The adiabatic-to-diabatic transformation: problems with solutions

Premises and conventions

The nuclear coordinates R = (R₁, R₂, …) are Cartesian and mass-weighted, ∇ is the gradient with respect to them, and ∂_a = ∂/∂R_a. The Hamiltonian is H = −(ħ²/2)∇² + H_el(R), where H_el contains the electronic kinetic energy and all Coulomb energies. Brackets ⟨ | ⟩ denote integration over the electronic coordinates at fixed R.

The adiabatic states obey H_el φ_i = V_i φ_i. We retain N of them under three premises.

(i) They are real, orthonormal and smooth in R throughout a connected open region.
(ii) Their energies V_i are distinct in that region.
(iii) The set is closed: the gradient of each retained state is a linear combination of the retained states.

The derivative coupling is defined by F_ij = ⟨φ_i|∇φ_j⟩. Thus F is a vector in nuclear space whose components F_a are N × N matrices. V is the diagonal matrix of the V_i, the superscript T denotes the transpose, and 1 stands for the unit matrix in matrix equations.

Problem 1. The adiabatic equations

(a) Show that F is antisymmetric, and express its off-diagonal elements through ∇H_el.
(b) Write Ψ = Σ_i φ_i χ_i and collect the nuclear functions χ_i in a column χ_ad. Find the equation for χ_ad that follows from HΨ = EΨ.

Solution

(a) By (iii), ∇φ_j can be expanded in the retained states, and by (i) the coefficients are the F_ij:

∇φ_j = Σ_i φ_i F_ij.   (1)

Differentiating ⟨φ_i|φ_j⟩ = δ_ij gives ⟨∇φ_i|φ_j⟩ + ⟨φ_i|∇φ_j⟩ = 0. For real states the first term is F_ji, so

Fᵀ = −F,   (2)

and the diagonal elements vanish. Next differentiate H_el φ_j = V_j φ_j and project on φ_i with i ≠ j. Since H_el is Hermitian, the result is ⟨φ_i|∇H_el|φ_j⟩ + V_i F_ij = V_j F_ij. Premise (ii) allows division by the energy difference:

F_ij = ⟨φ_i|∇H_el|φ_j⟩/(V_j − V_i).   (3)

(b) The product rule and (1) give

∂_a Ψ = Σ_i φ_i [(∂_a + F_a)χ_ad]_i.

This has the form of Ψ itself, with χ_ad replaced by (∂_a + F_a)χ_ad. A second derivative therefore applies the same operator again. Summing over a and projecting HΨ = EΨ on each φ_i, we obtain

[−(ħ²/2)(∇ + F)² + V]χ_ad = Eχ_ad.   (4)

Written out, the square is

(∇ + F)² = ∇² + 2F·∇ + (∇·F) + F·F,   (5)

where the derivative in (∇·F) acts on F alone. The potential in (4) is diagonal, and the states are coupled through the kinetic operator. The term 2F·∇ is called the first-derivative coupling.

Problem 2. The transformation equation

Let χ_ad = Aχ_d, where A(R) is a smooth, real, invertible N × N matrix. Find the necessary and sufficient condition on A for the equation of χ_d to contain no first-derivative coupling. What remains of the other coupling terms in (5)?

Solution

For any column χ_d,

(∇ + F)Aχ_d = A∇χ_d + (∇A + FA)χ_d = A(∇ + F′)χ_d,

with the transformed coupling

F′ = A⁻¹(∇A + FA).   (6)

Because this holds for any column, it can be applied twice, which gives (∇ + F)²Aχ_d = A(∇ + F′)²χ_d. Insert this in (4) and multiply from the left by A⁻¹:

[−(ħ²/2)(∇ + F′)² + A⁻¹VA]χ_d = Eχ_d.

By (5), with F′ in place of F, the first-derivative term of this operator is −ħ²F′·∇. It vanishes if F′ = 0.

Conversely, suppose that it vanishes on every column. Choose a coordinate R_a and a constant column e, and apply it to R_a e. The result is −ħ²F′_a e. As a and e are arbitrary, F′ = 0.

Since A is invertible, (6) shows that the first-derivative coupling vanishes if and only if

∇A + FA = 0.   (7)

This is the adiabatic-to-diabatic transformation equation. When it holds throughout the region, (∇·F′) and F′·F′ vanish together with F′. The single condition (7) thus turns (∇ + F)² into ∇².

Problem 3. Orthogonality and the diabatic potential

(a) Show that a solution of (7) that is orthogonal at one point is orthogonal throughout the region. How do two such solutions differ?
(b) Find the equation for χ_d and the trace of its potential matrix.
(c) Identify the electronic states that belong to χ_d.

Solution

(a) Let A and B solve (7). Then ∇B = −FB and ∇Aᵀ = −AᵀFᵀ, so that by (2)

∇(AᵀB) = −Aᵀ(Fᵀ + F)B = 0.

The region is connected, so AᵀB is a constant matrix. For B = A this says that AᵀA keeps its initial value. If AᵀA = 1 at one point, then A⁻¹ = Aᵀ at all points. From here on we choose such an initial value.

For two orthogonal solutions, AᵀB = M is constant and orthogonal, and B = AM. The solution is therefore unique up to a constant orthogonal matrix on the right, and its value at one point fixes it.

(b) With F′ = 0 and A⁻¹ = Aᵀ, the equation of Problem 2 becomes

[−(ħ²/2)∇² + W]χ_d = Eχ_d,   W = AᵀVA.   (8)

W is real and symmetric. It is similar to V, so its eigenvalues are the adiabatic energies. The cyclic property of the trace gives

tr W = tr(VAAᵀ) = tr V.   (9)

The coupling between the states now resides in the off-diagonal elements of W.

(c) The total wavefunction is unchanged by the substitution:

Ψ = Σ_i φ_i (Aχ_d)_i = Σ_k ψ_k (χ_d)_k,   with ψ_k = Σ_i φ_i A_ik.

The ψ_k are the diabatic states. They are orthonormal because A is orthogonal, and ⟨ψ_k|H_el|ψ_l⟩ = Σ_i A_ik V_i A_il = W_kl. From (1) and (7),

∇ψ_k = Σ_i φ_i (FA + ∇A)_ik = 0.

Under premise (iii) the diabatic states are therefore independent of R.

Problem 4. Existence of a solution

Equation (7) imposes one matrix equation per nuclear coordinate on the single matrix A. Find the condition under which these equations are compatible, and show that the premises guarantee it.

Solution

Differentiate ∂_b A = −F_b A with respect to R_a and use (7) once more:

∂_a ∂_b A = −(∂_a F_b)A + F_b F_a A.

The mixed derivatives of a smooth A are equal. Subtract the same equation with a and b exchanged, and multiply from the right by A⁻¹. With the commutator [F_a, F_b] = F_a F_b − F_b F_a, the result is

∂_a F_b − ∂_b F_a + [F_a, F_b] = 0   for all a and b.   (10)

This curl condition is necessary. By the Frobenius theorem for linear systems with smooth coefficients, it is also sufficient in a simply connected region, for any initial value of A.

To verify it, differentiate the definition of F. The terms with second derivatives of φ_j cancel, leaving

(∂_a F_b − ∂_b F_a)_ij = ⟨∂_a φ_i|∂_b φ_j⟩ − ⟨∂_b φ_i|∂_a φ_j⟩.

By (1) and (2),

⟨∂_a φ_i|∂_b φ_j⟩ = Σ_k (F_a)_ki (F_b)_kj = −(F_a F_b)_ij.

The difference of the two brackets is thus −[F_a, F_b]_ij, which proves (10). Under (i) to (iii), a diabatic representation exists in every simply connected part of the region.

Problem 5. Two states

For N = 2, with V₁ < V₂ and f = F₁₂, reduce (7) to an equation for one angle and give the elements of W. Matrices are written row by row.

Solution

By (2), F = fJ with J = [[0, 1], [−1, 0]] and J² = −1. Choose det A = +1 at the initial point; continuity preserves this value. Then A is a rotation,

A = [[cos θ, −sin θ], [sin θ, cos θ]].

Differentiation gives ∇A = −(∇θ)JA, so ∇A + FA = (f − ∇θ)JA. Equation (7) becomes

∇θ = f,   θ(R) = θ(R₀) + ∫ f·dR,   (11)

where the integral runs along a path from R₀ to R. All components of F are multiples of J and commute. Condition (10) then says that f is curl-free, so the integral is independent of the path within a simply connected region.

Define the mean energy S = (V₁ + V₂)/2 and the half gap ρ = (V₂ − V₁)/2. Multiplying out AᵀVA gives

W₁₁ = V₁ cos²θ + V₂ sin²θ = S − ρ cos 2θ,
W₂₂ = V₁ sin²θ + V₂ cos²θ = S + ρ cos 2θ,   (12)
W₁₂ = (V₂ − V₁) sin θ cos θ = ρ sin 2θ.

The diagonal elements add up to 2S, as (9) requires. Inverting the relation of Problem 3(c) gives the adiabatic states in terms of the diabatic ones:

φ₁ = ψ₁ cos θ − ψ₂ sin θ,   φ₂ = ψ₁ sin θ + ψ₂ cos θ.   (13)

Problem 6. A model for the X̃ and Ã states of the butatriene cation

Represent the X̃ and Ã states of the butatriene cation by a closed pair, with X̃ as the lower adiabatic state 1 and Ã as the upper state 2. The model has two modes, a stretch x and a torsion y. Its functional form and all its parameters are assumed, and the results below are those of the model.

The dimensionless coordinates are x = (ω_x/ħ)^(1/2) R₁ and y = (ω_y/ħ)^(1/2) R₂, where ω_x and ω_y are the angular frequencies of the modes. With ε_x = ħω_x and ε_y = ħω_y, the nuclear kinetic operator is

T_n = −(ε_x/2)∂_x² − (ε_y/2)∂_y².

Each term of (7) contains one derivative, so (7) and (11) keep their form under this rescaling. From here on ∇ = (∂_x, ∂_y). The adiabatic energies of the model are

V₁ = S − ρ,   V₂ = S + ρ,
S = (ε_x x² + ε_y y²)/2,   ρ = (u² + v²)^(1/2),   (14)
u = Δ + κx,   v = λy,

and its derivative coupling is f = (u∇v − v∇u)/(2ρ²), that is,

f_x = −κv/(2ρ²),   f_y = λu/(2ρ²).   (15)

The assumed values are ε_x = 0.25 eV, ε_y = 0.10 eV, Δ = 0.20 eV, κ = 0.25 eV and λ = 0.30 eV. Energies are measured from the mean of the two states at the origin O, where the gap is 2Δ = 0.400 eV.

(a) Locate the degeneracy of the two states.
(b) Describe f_x along a line y = y₀ > 0, and evaluate its peak and width for y₀ = 0.1.
(c) Find the diagonal energy that F·F contributes to the adiabatic equations, and compare it with the gap at the peak.

Solution

(a) Degeneracy requires ρ = 0, hence u = v = 0. This is the single point C with y = 0 and x = x_c = −Δ/κ = −0.800. Its energy is ε_x x_c²/2 = 0.0800 eV. The gap can be written

V₂ − V₁ = 2[κ²(x − x_c)² + λ²y²]^(1/2).

It grows linearly along every ray from C, so C is a conical intersection. Premise (ii) excludes this point from the region.

(b) On the line y = y₀, with w = λy₀/κ, equation (15) becomes

f_x = −(1/2) w/[(x − x_c)² + w²].

This is a Lorentzian centred at x_c, with half width at half maximum w = 0.120 and peak magnitude κ/(2λy₀) = 4.17. Its integral over all x is −π/2 for every y₀ > 0. As the line approaches C, the peak narrows and its height diverges while its area stays fixed.

(c) Since J² = −1, the term F·F of (5) adds the same energy to both diagonal elements:

K = (ε_x f_x² + ε_y f_y²)/2.

At the peak u = 0, so f_y = 0 and K = ε_x κ²/(8λ²y₀²) = 2.17 eV. The gap there is 2λy₀ = 0.0600 eV, so K is the larger by a factor of 36.2. As y₀ tends to zero, K diverges as 1/y₀² while the gap closes.

Problem 7. Diabatisation of the model

Solve (7) for the model, with A = 1 at O. Find W, and check that it reproduces the coupling (15) through (3).

Solution

Remove the half-line y = 0, x ≤ x_c from the plane. The remaining region is simply connected and contains O. In it, introduce polar coordinates by

u = ρ cos γ,   v = ρ sin γ,   −π < γ < π.

Then u∇v − v∇u = ρ²∇γ, so f = ∇γ/2. Being a gradient, f satisfies the curl condition. At O we have u = Δ > 0 and v = 0, hence γ = 0. The solution of (11) with θ = 0 at O is therefore

θ = γ/2 = arctan[v/(ρ + u)],   (16)

where the second form follows from tan(γ/2) = sin γ/(1 + cos γ). By (13), ψ₁ and ψ₂ are the X̃ and Ã states at O.

Now ρ cos 2θ = u and ρ sin 2θ = v, and (12) gives

W₁₁ = S − Δ − κx,   W₂₂ = S + Δ + κx,   W₁₂ = λy.   (17)

The square root in (14) and the denominators in (15) have disappeared: every element of W is a polynomial. The trace is 2S = V₁ + V₂.

How do the diabatic potentials differ from the adiabatic energies on a line that passes close to C? The figure follows both along x at fixed y = 0.1: V₁ and V₂ avoid each other, with a smallest gap of 0.0600 eV at x_c = −0.800, whereas the parabolas W₁₁ and W₂₂ cross there. Thus W₁₁ runs close to V₁ on the side of O and close to V₂ on the far side, and W₂₂ does the reverse.

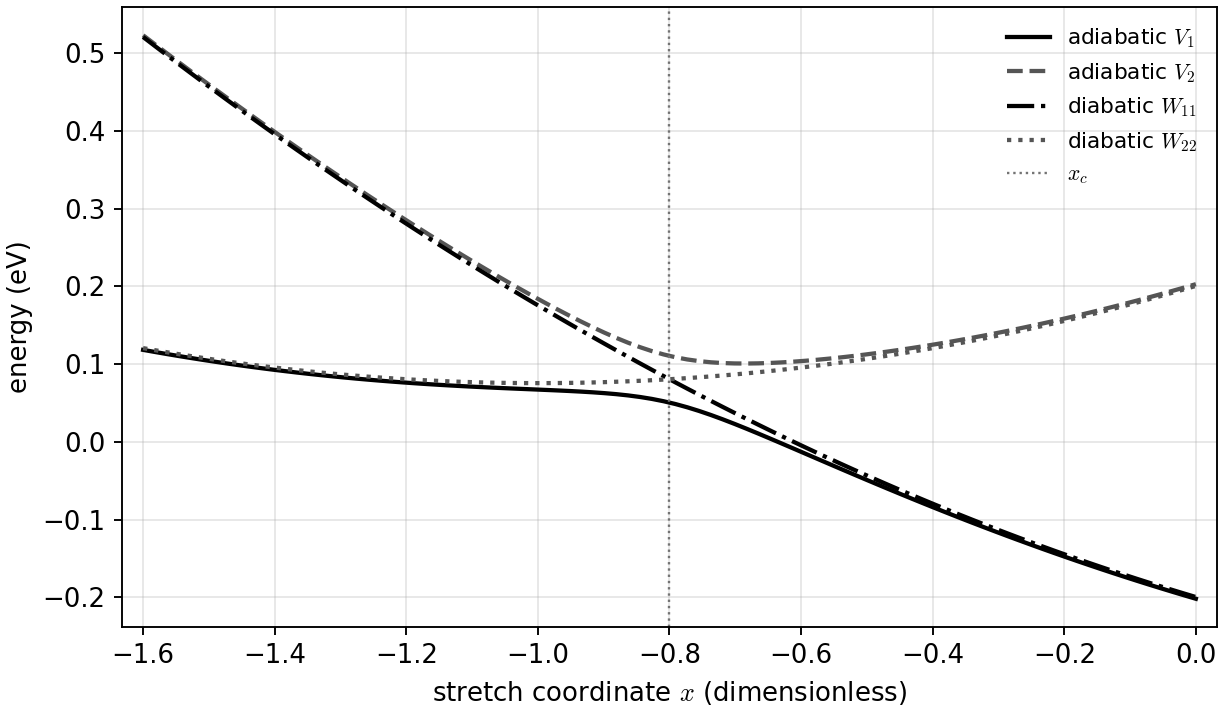

For the check, note that the ψ_k are independent of R, so ∇W is the matrix of ∇H_el in the diabatic basis. With the states (13), the part proportional to ∇S drops out by orthogonality, and

⟨φ₁|∇H_el|φ₂⟩ = cos 2θ ∇v − sin 2θ ∇u = (u∇v − v∇u)/ρ.

Division by V₂ − V₁ = 2ρ, as (3) prescribes, returns (15).

Problem 8. Two paths round the intersection

Let P be the point x_P = −2, y_P = 0.5. Consider two paths made of straight segments, with the states continued smoothly along each:

Path I: O → (0, y_P) → P.
Path II: O → (0, −y_P) → (x_P, −y_P) → P.

(a) Integrate (11) along both paths.
(b) Compute W at P from the adiabatic energies and the angles, and find the composition of the lower state there.
(c) Taking Ψ to be single-valued, state how the nuclear functions behave on a circuit of C, and give the final equations of the model.

Solution

(a) At P, u_P = −0.300 eV and v_P = 0.150 eV. Since u_P is negative, P lies on the far side of C from O. On a segment of constant x, an antiderivative of f_y is (1/2) arctan(v/u). On a segment of constant y, an antiderivative of f_x is −(1/2) arctan(u/v).

The two segments of path I contribute

θ_a = (1/2) arctan(v_P/Δ) = 0.3218 rad,
θ_b = (1/2)[arctan(Δ/v_P) − arctan(u_P/v_P)] = 1.0172 rad.

Their sum is θ_I = 1.3390 rad, in agreement with (16).

The first two segments of path II are the mirror images of these and contribute −θ_a and −θ_b. The third crosses the half-line removed in Problem 7, where f is smooth, and contributes

θ_c = arctan(v_P/u_P) = -0.4636 rad.

The sum is θ_II = -1.8026 rad, so θ_I − θ_II = π. Indeed, path I followed by the reverse of path II circles C once anticlockwise. On this circuit γ grows by 2π, and

∮ f·dR = π.   (18)

The two paths therefore give matrices A of opposite sign. This is consistent with Problem 4, because the plane without C is not simply connected.

(b) Equation (14) gives V₁ = 0.1771 eV and V₂ = 0.8479 eV at P. Inserting these and θ_I in (12) yields

W₁₁ = 0.8125 eV,   W₂₂ = 0.2125 eV,   W₁₂ = 0.1500 eV.

These are the values of the polynomials (17) at P. The angle θ_II gives the same matrix, because AᵀVA is unchanged when A changes sign. The traces agree: W₁₁ + W₂₂ = 1.0250 eV and V₁ + V₂ = 1.0250 eV.

By (13), the lower state at P contains ψ₁ with weight cos²θ_I = 0.053 and ψ₂ with weight sin²θ_I = 0.947. It consists mainly of the electronic state that is the upper one, Ã, at O.

(c) The ψ_k are independent of R and Ψ is single-valued, so χ_d is single-valued. By (18), one circuit of C turns A into −A. Both adiabatic states (13) then change sign, and so does χ_ad = Aχ_d, which leaves Ψ unchanged. The adiabatic equations (4) must thus be solved with a coupling that diverges at C and with a sign change on each circuit of C.

The polynomials (17) extend to the whole plane, C included. Writing χ_d = (η₁, η₂), the diabatic equations (8) of the model are

[T_n + (ε_x x² + ε_y y²)/2 − Δ − κx]η₁ + λy η₂ = Eη₁,
[T_n + (ε_x x² + ε_y y²)/2 + Δ + κx]η₂ + λy η₁ = Eη₂.

They describe two displaced two-dimensional harmonic oscillators with single-valued wavefunctions, and the whole X̃–Ã coupling of the model is carried by the potential term λy.